## Electron-stimulated desorption floor after a nitrogen trifluoride clean

**Problem.** Fluorine-bearing residues from a nitrogen trifluoride clean reach the grid of a hot-cathode ionisation gauge at constant flux $F$. At $t=0$ the grid is fully covered and the emission is switched on. Find

1. the steady coverage $\theta_\infty$;
2. the steady false pressure $p_\mathrm{f}$;
3. the time until the false pressure is 10 % above $p_\mathrm{f}$.

| Quantity | Value | Status |
|---|---|---|
| emission current $I_e$ | 4 mA | given |
| bombarded grid area $A$ | 10 cm² | given |
| gauge sensitivity $S$ | 0.1 Pa⁻¹ | given |
| residue arrival flux $F$ | 5 × 10¹¹ cm⁻² s⁻¹ | given |
| site density $N_0$ | 10¹⁵ cm⁻² | assumed |
| sticking on the empty grid $s$ | 0.5 | assumed |
| total desorption cross section $Q_t$ | 10⁻¹⁸ cm² | assumed |
| ionic desorption cross section $Q_i$ | 10⁻²¹ cm² | assumed |
| collected fraction of desorbed ions $f$ | 0.3 | assumed |

**Premises.**

- The whole emission current strikes $A$ uniformly.
- An adsorbed residue fills one site; its sticking probability is $s(1-\theta)$.
- Electron impact is the sole desorption path. Each event, ionic or neutral, empties one site; $Q_t$ counts both kinds.
- Desorbed ions carry charge $+e$.
- $S$ is defined by $I_c=S I_e p$, with $I_c$ the collector current. Pressures are equivalents in the calibration gas.

**Solution**

*Electron flux.* From $I_e=eJA$,

$J=I_e/(eA)$ = 2.50 × 10¹⁵ cm⁻² s⁻¹.

*1. Coverage.* Arrival minus desorption, per area:

$$N_0\frac{d\theta}{dt}=sF(1-\theta)-N_0Q_tJ\,\theta .$$

Setting the left side to zero gives

$$\theta_\infty=\frac{sF}{sF+N_0Q_tJ}.$$

- $sF$ = 2.50 × 10¹¹ cm⁻² s⁻¹
- $N_0Q_tJ$ = 2.50 × 10¹² cm⁻² s⁻¹
- $\theta_\infty$ = **0.0910**

*2. False pressure.* The grid emits $AN_0Q_iJ\theta$ ions per time. The collector receives the fraction $f$:

$$I_\mathrm{ESD}=f\,e\,A N_0Q_iJ\,\theta=f N_0Q_i\theta\, I_e .$$

The gauge divides by $SI_e$. In the steady state

$$p_\mathrm{f}=\frac{I_\mathrm{ESD}}{S I_e}=\frac{f N_0 Q_i\theta_\infty}{S}.$$

Units: cm⁻² · cm² / Pa⁻¹ = Pa.

- $I_\mathrm{ESD}$ = 109 pA
- $p_\mathrm{f}$ = (0.3)(10¹⁵ cm⁻²)(10⁻²¹ cm²)(0.0910)/(0.1 Pa⁻¹) = **2.73 × 10⁻⁷ Pa**

Gas-phase ions add a non-negative current. At fixed $F$ and $I_e$, $p_\mathrm{f}$ is therefore a floor under the steady reading. As $F\to0$, $\theta_\infty\to0$ and the floor vanishes.

*3. Approach to the floor.* With $\theta(0)=1$ the balance integrates to

$$\theta(t)=\theta_\infty+(1-\theta_\infty)e^{-\lambda t},\qquad \lambda=\frac{sF}{N_0}+Q_tJ .$$

The false pressure is proportional to $\theta$. It starts at $fN_0Q_i/S$ = 3.00 × 10⁻⁶ Pa. Requiring $\theta(t_\delta)=(1+\delta)\theta_\infty$ gives

$$t_\delta=\frac1\lambda\ln\frac{1-\theta_\infty}{\delta\,\theta_\infty}.$$

- $\lambda$ = 0.00275 s⁻¹
- $\delta$ = 10 %
- $t_\delta$ = **1680 s**

These values belong to the model residue with the assumed parameters.

From a common starting value, the false pressure falls faster and to a lower floor when the emission current is larger. The curves show $fN_0Q_i\theta(t)/S$ for three values of $I_e$ at $F$ = 5 × 10¹¹ cm⁻² s⁻¹, with the other tabulated quantities held fixed. The marked lines give $p_\mathrm{f}$ and $t_\delta$ for $I_e$ = 4 mA.

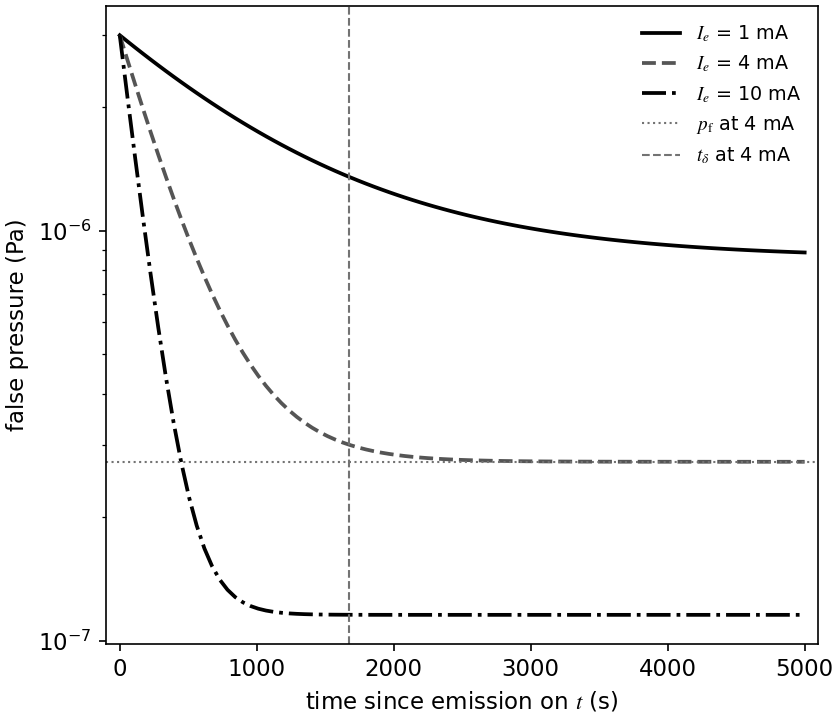

